# Radiation resistance of a short horizontal dipole above a ground plane

## Statement

A short horizontal dipole carries a prescribed current at height $h$ above an infinite, perfectly conducting plane. The space above the plane is filled with a uniform lossless medium of wavenumber $k$. Let $R$ be the radiation resistance of the dipole, and let $R_{\text{free}}$ be that of the same dipole with the same current in the unbounded medium. With $u=kh$,

$$
\frac{R}{R_{\text{free}}}=F(u)=1-\frac32\left[\frac{\sin 2u}{2u}+\frac{\cos 2u}{(2u)^2}-\frac{\sin 2u}{(2u)^3}\right].
$$

For every $u>0$ this ratio lies between two bounds:

$$
\frac45u^2\left(1-\frac{3}{14}u^2\right)\le F(u)\le\frac45u^2 .
$$

Hence, for $kh\ll1$,

$$
\boxed{\;\frac{R}{R_{\text{free}}}\simeq\frac45\,(kh)^2\;}
$$

If the dipole also has a series loss resistance $R_{\text{loss}}$ that does not depend on $h$, its radiation efficiency is $\eta=R/(R+R_{\text{loss}})$. This efficiency falls as $h^2$ when both $kh\ll1$ and $R\ll R_{\text{loss}}$:

$$
\eta\simeq\frac45\,(kh)^2\,\frac{R_{\text{free}}}{R_{\text{loss}}}.
$$

## Premises and conventions

- Fields vary as $e^{j\omega t}$, and phasors are peak values. The medium has permittivity $\varepsilon$ and permeability $\mu$, so $k=\omega\sqrt{\mu\varepsilon}$ and $Z=\sqrt{\mu/\varepsilon}$. These give $\omega\mu=kZ$.
- The ground is the plane $z=0$. The dipole is a thin filament of length $L$ along $x$, centred at $(0,0,h)$.
- The current $I(x')$ is in phase along the filament, even in $x'$ and nowhere reversed. Its value at the central feed is $I$. The effective length is $\ell=\frac1I\int I(x')\,dx'$.
- "Short" means $kL\ll1$. No condition is placed on the ratio $L/h$.
- Radiation resistance is referred to the feed current: $R=2P/|I|^2$, where $P$ is the time-averaged radiated power.
- The angle $\theta$ is measured from the $z$ axis and $\varphi$ from the $x$ axis. The unit vector $\mathbf n$ points towards the observer, so $n_x=\sin\theta\cos\varphi$.

## Proof

### Step 1: replace the ground by an image

Remove the plane and place a second filament at $z=-h$, carrying $-I(x')$. Both currents flow along $x$, so in the Lorenz gauge the vector potential has the single component

$$
A_x=\frac{\mu}{4\pi}\int I(x')\left[\frac{e^{-jkr_-}}{r_-}-\frac{e^{-jkr_+}}{r_+}\right]dx',
\qquad r_\mp=\sqrt{(x-x')^2+y^2+(z\mp h)^2}.
$$

On $z=0$ the two distances are equal, so $A_x=0$ at every point of the plane. The electric field is

$$
\mathbf E=-j\omega\left[\mathbf A+\frac{1}{k^2}\nabla(\nabla\cdot\mathbf A)\right],\qquad \nabla\cdot\mathbf A=\frac{\partial A_x}{\partial x}.
$$

Since $A_x$ vanishes all over the plane, so does its derivative along $x$. The derivatives of $\nabla\cdot\mathbf A$ along $x$ and $y$ then vanish there too. Therefore $E_x=E_y=0$ on $z=0$, which is the boundary condition of a perfect conductor.

For $z>0$ the image pair has the same source as the original problem, and its field satisfies the same boundary condition and the radiation condition. By the uniqueness theorem for the exterior problem, the two fields coincide in the upper half-space.

### Step 2: radiation without the ground

Far from the filament, the leading term in $1/r$ is obtained by replacing $\nabla$ with $-jk\mathbf n$. The field becomes $\mathbf E=-j\omega[\mathbf A-\mathbf n(\mathbf n\cdot\mathbf A)]$. The potential contains the integral

$$
\int I(x')e^{jkn_xx'}dx'=\int I(x')\cos(kn_xx')\,dx',
$$

where the sine part drops out because $I(x')$ is even. From $1-y^2/2\le\cos y\le1$ and $|x'|\le L/2$, this integral equals $I\ell$ times a factor between $1-(kL)^2/8$ and 1. For $kL\ll1$ the factor is set to 1.

The squared length of $\hat{\mathbf x}-\mathbf n n_x$ is $1-n_x^2$. The power per unit solid angle, $r^2|\mathbf E|^2/(2Z)$, is therefore

$$
U_{\text{free}}=C\,(1-\sin^2\theta\cos^2\varphi),\qquad C=\frac{Zk^2|I|^2\ell^2}{32\pi^2}.
$$

The average of $n_x^2$ over the sphere is $1/3$, so the angular factor integrates to $4\pi(1-1/3)=8\pi/3$. This gives

$$
P_{\text{free}}=\frac{8\pi}{3}C=\frac{Zk^2|I|^2\ell^2}{12\pi},
\qquad
R_{\text{free}}=\frac{Z}{6\pi}(k\ell)^2 .
$$

### Step 3: interference with the image

In the direction $\theta$, the path from the dipole is shorter than the path from the origin by $h\cos\theta$. The path from the image is longer by the same amount. With the opposite signs of the currents, the far field of a single filament at the origin is multiplied by

$$
e^{ju\cos\theta}-e^{-ju\cos\theta}=2j\sin(u\cos\theta).
$$

Each current element and its image share the same $x'$. The finite-length factor of Step 2 is thus common to both and multiplies this difference, so the cancellation does not amplify the error of setting that factor to 1. The intensity above the ground is

$$
U=4C\sin^2(u\cos\theta)\,(1-\sin^2\theta\cos^2\varphi),\qquad 0\le\theta\le\frac{\pi}{2}.
$$

### Step 4: integrate over the upper hemisphere

The tangential electric field vanishes on the ground, so no power enters it. The radiated power is the integral of $U$ over the upper hemisphere. The azimuthal integral is

$$
\int_0^{2\pi}(1-\sin^2\theta\cos^2\varphi)\,d\varphi=2\pi-\pi\sin^2\theta=\pi(1+\cos^2\theta).
$$

With $w=\cos\theta$ and $\sin\theta\,d\theta=-dw$,

$$
P=4\pi C\int_0^1(1+w^2)\sin^2(uw)\,dw .
$$

Division by $P_{\text{free}}=8\pi C/3$ gives

$$
F(u)=\frac{R}{R_{\text{free}}}=\frac32\int_0^1(1+w^2)\sin^2(uw)\,dw .
$$

### Step 5: closed form

Put $x=2u$ and $\sin^2(uw)=\frac12[1-\cos(xw)]$. The constant part uses $\int_0^1(1+w^2)dw=4/3$. For the other part, two integrations by parts give

$$
\int_0^1w^2\cos(xw)\,dw=\frac{\sin x}{x}+\frac{2\cos x}{x^2}-\frac{2\sin x}{x^3}.
$$

Adding $\int_0^1\cos(xw)\,dw=\sin x/x$ yields

$$
F=\frac34\left[\frac43-\frac{2\sin x}{x}-\frac{2\cos x}{x^2}+\frac{2\sin x}{x^3}\right]
=1-\frac32\left[\frac{\sin x}{x}+\frac{\cos x}{x^2}-\frac{\sin x}{x^3}\right],
$$

which is the stated formula.

### Step 6: small height, with bounds

The upper bound follows from $\sin^2(uw)\le u^2w^2$:

$$
F(u)\le\frac32u^2\int_0^1(w^2+w^4)\,dw=\frac32u^2\left(\frac13+\frac15\right)=\frac45u^2 .
$$

For the lower bound, integrate $\cos y\le1$ four times from zero. This gives $\cos y\le1-y^2/2+y^4/24$ for $y\ge0$. With $y=2uw$,

$$
\sin^2(uw)=\frac{1-\cos(2uw)}{2}\ge u^2w^2-\frac{u^4w^4}{3}.
$$

Insertion into the integral for $F$ gives

$$
F(u)\ge\frac45u^2-\frac{u^4}{2}\left(\frac15+\frac17\right)=\frac45u^2-\frac{6}{35}u^4
=\frac45u^2\left(1-\frac{3}{14}u^2\right).
$$

The two bounds prove that $F/u^2\to4/5$ as $u\to0$. They also show that the boxed formula exceeds $F$ by at most the fraction $3u^2/14$ of its own value.

The plot below shows $F(u)$ and the boxed formula against $u=kh$ on logarithmic axes. The two curves run together at small $u$ and separate visibly as $u$ approaches 1. Beyond that, the boxed formula keeps rising, while $F$ oscillates about 1, the value without the ground.

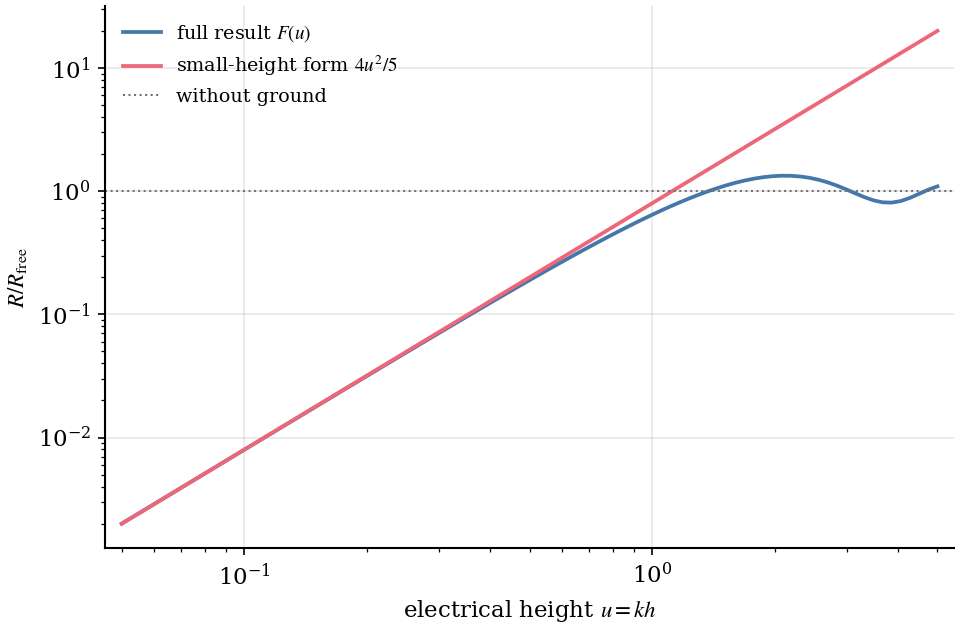

## Second route: the field of the image at the dipole

Given $P_{\text{free}}$ from Step 2, the same ratio follows without integrating the far field of the dipole and its image. Take a point dipole of moment $I\ell$. The average power it delivers against a field $E_x$ is $-\frac12\mathrm{Re}(I^*\ell E_x)$. Its own field accounts for $P_{\text{free}}$, and the field of the image supplies the change.

The image is at distance $d=2h$ in a direction perpendicular to both moments. At such a point,

$$
\frac{1}{k^2}\frac{\partial^2}{\partial x^2}\frac{e^{-jkr}}{r}
=\frac{e^{-jkd}}{d}\left[-\frac{j}{kd}-\frac{1}{(kd)^2}\right].
$$

Here $kd=2u$, which is the variable $x$ of Step 5; write it as $\xi$ to keep it apart from the coordinate. The image moment is $-I\ell$, so its field at the dipole is

$$
E_x=\frac{j\omega\mu I\ell}{4\pi d}\,e^{-j\xi}\left[1-\frac{j}{\xi}-\frac{1}{\xi^2}\right].
$$

Use $\omega\mu=kZ$, $1/d=k/\xi$ and $je^{-j\xi}=\sin\xi+j\cos\xi$. The added power is

$$
\Delta P=-\frac{Zk^2|I|^2\ell^2}{8\pi}\left[\frac{\sin\xi}{\xi}+\frac{\cos\xi}{\xi^2}-\frac{\sin\xi}{\xi^3}\right].
$$

Dividing by $P_{\text{free}}$ turns the prefactor into $-3/2$. Then $1+\Delta P/P_{\text{free}}$ is the closed form of Step 5. At small height the image field therefore cancels the dipole's own radiation reaction, and the remainder is of order $(kh)^2$.

## Consequence for efficiency

The feed current passes through $R$ and $R_{\text{loss}}$ in series, so the radiated fraction of the input power is

$$
\eta=\frac{R}{R+R_{\text{loss}}}=\frac{a}{1+a},\qquad a=\frac{R}{R_{\text{loss}}}.
$$

Since $a(1-a)\le a/(1+a)\le a$, the efficiency approaches $a$ when $a\ll1$. Inserting the boxed result gives the $h^2$ law of the statement.

The condition $a\ll1$ is separate from $kh\ll1$. At fixed frequency, length and loss, use $R\propto h^2$ from the boxed form. Then

$$
\frac{d\ln\eta}{d\ln h}=2(1-\eta).
$$

The slope approaches 2 when the efficiency is low. While $R$ still exceeds $R_{\text{loss}}$, $\eta$ is above $1/2$ and the slope is below 1.

The explicit resistance near the ground is

$$
R\simeq\frac{2Z}{15\pi}\,(k\ell)^2(kh)^2 .
$$

At fixed dimensions and a frequency-independent medium, it grows as the fourth power of frequency, whereas $R_{\text{free}}$ grows as the second.

## Numerical illustration: air-suspended dipole

Consider a dipole suspended in air at $h=$ 10 µm above the ground, driven at 60 GHz. The model assigns the vacuum constants to the air and treats the ground as perfect and infinite. The filament has an assumed length $L=$ 200 µm and an assumed triangular current, $I(x')=I(1-2|x'|/L)$, so that $\ell=L/2$. The series loss resistance is an assumed 1 Ω, independent of height.

1. **Electrical height.** The wavelength is $2\pi/k=$ 5.00 mm, and $kh=$ 0.0126.
2. **Resistance ratio.** The boxed formula gives $R/R_{\text{free}}=$ 1.27 × 10⁻⁴. By the bounds of Step 6, it exceeds $F(u)$ by at most the fraction 3.4 × 10⁻⁵ of its value.
3. **Radiation resistances.** Without the ground, $R_{\text{free}}=$ 0.316 Ω. With it, $R=$ 4.00 × 10⁻⁵ Ω. The finite-length factor of Step 2 enters the power squared, so it lowers each resistance by at most the fraction $(kL)^2/4=$ 0.016.
4. **Efficiency.** The value is 24.0 % without the ground and 0.00400 % with it.
5. **Height dependence.** Doubling $h$ in the same formulas multiplies the efficiency by 3.9995, in agreement with the $h^2$ law.

In this model the ground plane reduces the radiated fraction of the input power by a factor of 6010.